## Margin comments on the London formula: how a model LiH₂ crossing responds

**Why $N-2$.** Clamp the $N$ nuclei, omit spin-dependent forces and assign each electron to an atom. A pair Hamiltonian $H_{AB}$ consists of the atomic Hamiltonians $H_A$, $H_B$ and the Coulomb interaction between the two atoms. Summing over pairs counts each atom $N-1$ times, hence

$$H=\sum_{A<B}H_{AB}-(N-2)\sum_A H_A .$$

**What is assumed.** Atoms 1 and 2 are H; atom 3 is Li with a frozen core. Each has one valence electron in one s orbital, and p and ionic configurations are excluded. Overlaps and nuclear derivative couplings between the atomic product functions are set to zero. Each pair contributes its singlet curve $V_S$ or triplet curve $V_T$, measured from the separated atoms.

**Where spin enters.** The spin swap $P_{AB}$ equals $-1$ on a singlet and $+1$ on a triplet. With $Q_{AB}=(V_S+V_T)/2$ and $J_{AB}=(V_S-V_T)/2$, the pair energy is $Q_{AB}-J_{AB}P_{AB}$. Thus

$$H=Q-\sum_{A<B}J_{AB}P_{AB},\qquad Q=Q_{12}+Q_{23}+Q_{13}.$$

**The recoupling.** Label the two doublets of spin projection $1/2$ by the spin of the H–H pair:

$$|S\rangle=\frac{\alpha\beta\alpha-\beta\alpha\alpha}{\sqrt2},\qquad |T\rangle=\frac{2\alpha\alpha\beta-\alpha\beta\alpha-\beta\alpha\alpha}{\sqrt6}.$$

Their coefficients are independent of geometry, so the basis is diabatic. Swapping spins gives, in Pauli matrices on $(|S\rangle,|T\rangle)$,

$$P_{12}=-\sigma_z,\qquad P_{23}=\tfrac12\sigma_z+\tfrac{\sqrt3}{2}\sigma_x,\qquad P_{13}=\tfrac12\sigma_z-\tfrac{\sqrt3}{2}\sigma_x .$$

Therefore $H=Q+\Delta\sigma_z+W\sigma_x$, with

$$\Delta=J_{12}-\tfrac12(J_{13}+J_{23}),\qquad W=\tfrac{\sqrt3}{2}(J_{13}-J_{23}).$$

The eigenvalues $Q\pm\sqrt{\Delta^2+W^2}$ expand to the London formula,

$$E_\pm=Q\pm\sqrt{\tfrac12\left[(J_{12}-J_{23})^2+(J_{23}-J_{13})^2+(J_{13}-J_{12})^2\right]}.$$

The gap $G=E_+-E_-$ vanishes when all three $J$ are equal. These two conditions on three distances define a line of crossings, the seam.

**A point on the seam.** Let $r$ be the H–H distance and $\rho_1,\rho_2$ the Li–H distances. Take

$$J_{12}=-Ae^{-ar},\qquad J_{i3}=-Be^{-b\rho_i},$$

with assumed parameters $A$ = 25 eV, $a$ = 2 Å⁻¹, $B$ = 10 eV and $b$ = 1 Å⁻¹. All numbers below belong to this model. For $\rho_1=\rho_2=\rho$, $W$ vanishes and the levels cross at

$$r_*=\frac{\ln(A/B)+b\rho}{a}.$$

At $\rho$ = 2 Å this gives $r_*$ = 1.46 Å, where every $J$ equals $-j$, with $j$ = 1.35 eV.

**The question.** Starting there, make one change at a time, of size $\varepsilon$ = 0.1 eV or $\delta$ = 0.1 Å. Which state becomes the lower, and how wide is the gap?

The reasoning uses the singlet probability $(1-\langle P_{AB}\rangle)/2$. For H–H it is 1 in $|S\rangle$ and 0 in $|T\rangle$; for each Li–H pair it is $1/4$ and $3/4$. So H–H exchange favours $|S\rangle$ and Li–H exchange favours $|T\rangle$.

**1. Lower both Li–H curves by $\varepsilon$.** *Reasoning:* each of the two pairs gains $\varepsilon$ whatever its spin, so the degeneracy survives. *Calculation:* no $J$ changes, and both levels fall with $Q$ by $2\varepsilon$ = 0.20 eV.

**2. Lower the Li–H singlet by $\varepsilon$, keeping the triplet.** *Reasoning:* the probabilities lower $|S\rangle$ by $\varepsilon/2$ and $|T\rangle$ by $3\varepsilon/2$. Restoring the crossing at fixed $\rho$ needs stronger H–H exchange. Since $J_{12}$ has slope $aj$, $r_*$ should shorten by about $\varepsilon/(2aj)$ = 0.0185 Å. *Calculation:* $Q$ falls by $\varepsilon$ and $\Delta=\varepsilon/2$, so $G=\varepsilon$. Solving $Ae^{-ar}=j+\varepsilon/2$ shortens $r_*$ by $a^{-1}\ln[1+\varepsilon/(2j)]$ = 0.0181 Å.

**3. Stretch H–H by $\delta$ at fixed $\rho$.** *Reasoning:* H–H exchange weakens by about $aj\delta$, so $|T\rangle$ lies lower and $G\approx2aj\delta$. *Calculation:* $\Delta=j(1-e^{-a\delta})>0$ and $G=2\Delta$, below the estimate because the exponential flattens.

**4. Lengthen both Li–H distances by $\delta$ at fixed $r$.** *Reasoning:* Li–H exchange weakens by about $bj\delta$, so now $|S\rangle$ lies lower and $G\approx2bj\delta$. *Calculation:* $\Delta=-j(1-e^{-b\delta})<0$ and $G=2|\Delta|$. The crossing moves outward by $b\delta/a$ = 0.050 Å.

**5. Set $\rho_1=\rho+\delta$, $\rho_2=\rho-\delta$ at fixed $r$.** *Reasoning:* to first order the mean Li–H exchange is unchanged, so $\Delta\approx0$, while $W\approx\sqrt3\,bj\delta$ and $G\approx2\sqrt3\,bj\delta$. The lower state approaches $(|S\rangle-|T\rangle)/\sqrt2$ for small $\delta$, with singlet probability $1/2+\sqrt3/4$ = 0.933 on the shorter Li–H bond. *Calculation:*

$$\Delta=j(\cosh b\delta-1),\qquad W=\sqrt3\,j\sinh b\delta .$$

Because $W$ is independent of $r$, no H–H distance closes this gap. The crossing along $r$ is avoided, with minimum gap $2W$ = 0.4696 eV.

The avoided crossing of change 5 shows in a plot of the two levels, measured from their mean $Q$, against the H–H distance $r$. With both Li–H distances held at $\rho$ = 2 Å, the levels cross at $r_*$ = 1.46 Å, with $|S\rangle$ lower at shorter $r$ and $|T\rangle$ lower at longer $r$. With the Li–H distances held at $\rho\pm\delta$ and $\delta$ = 0.1 Å, the levels $E_\pm$ stay at least $2W$ apart and approach the crossing curves on either side.

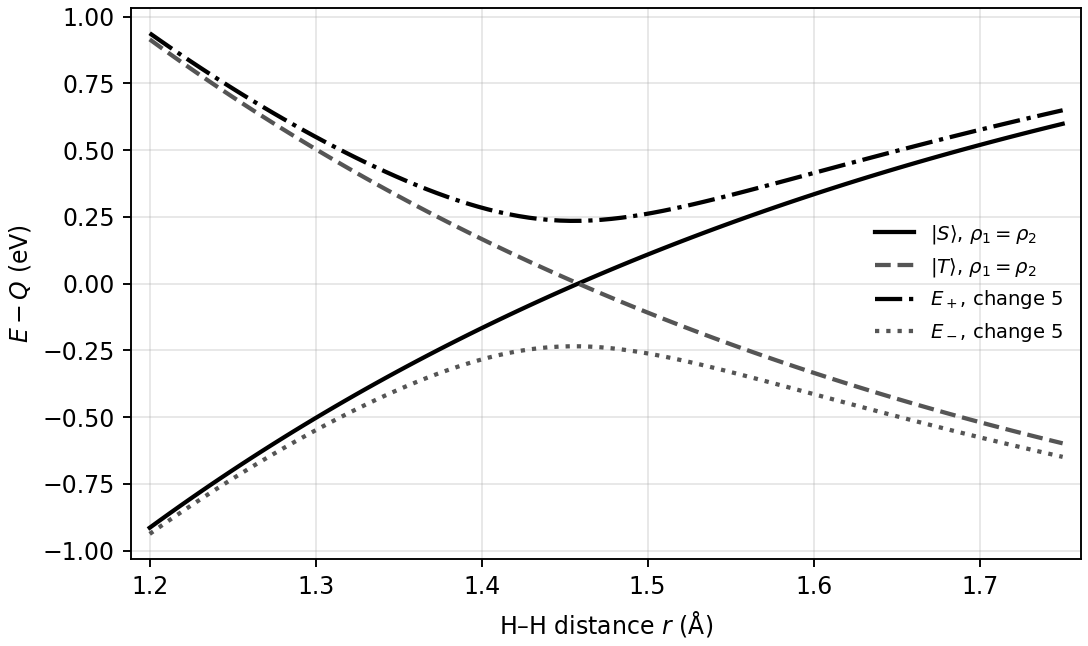

| Change | Lower state | Estimated $G$ (eV) | Calculated $G$ (eV) |
|---|---|---|---|
| 1 | degenerate | 0 | 0 |
| 2 | $T$ | 0.1000 | 0.1000 |
| 3 | $T$ | 0.5413 | 0.4906 |
| 4 | $S$ | 0.2707 | 0.2576 |
| 5 | mixture | 0.4688 | 0.4698 |

**Why the crossing is conical.** Combine the displacements as $r=r_*+u$, $\rho_1=\rho+v+w$ and $\rho_2=\rho+v-w$. To first order $\Delta=j(au-bv)$ and $W=\sqrt3\,jbw$, so

$$G=2j\sqrt{(au-bv)^2+3b^2w^2}.$$

The surfaces form a double cone over the coordinates $au-bv$ and $w$. Changes 3 and 4 cancel when $au=bv$, which together with $w=0$ is the direction of the seam.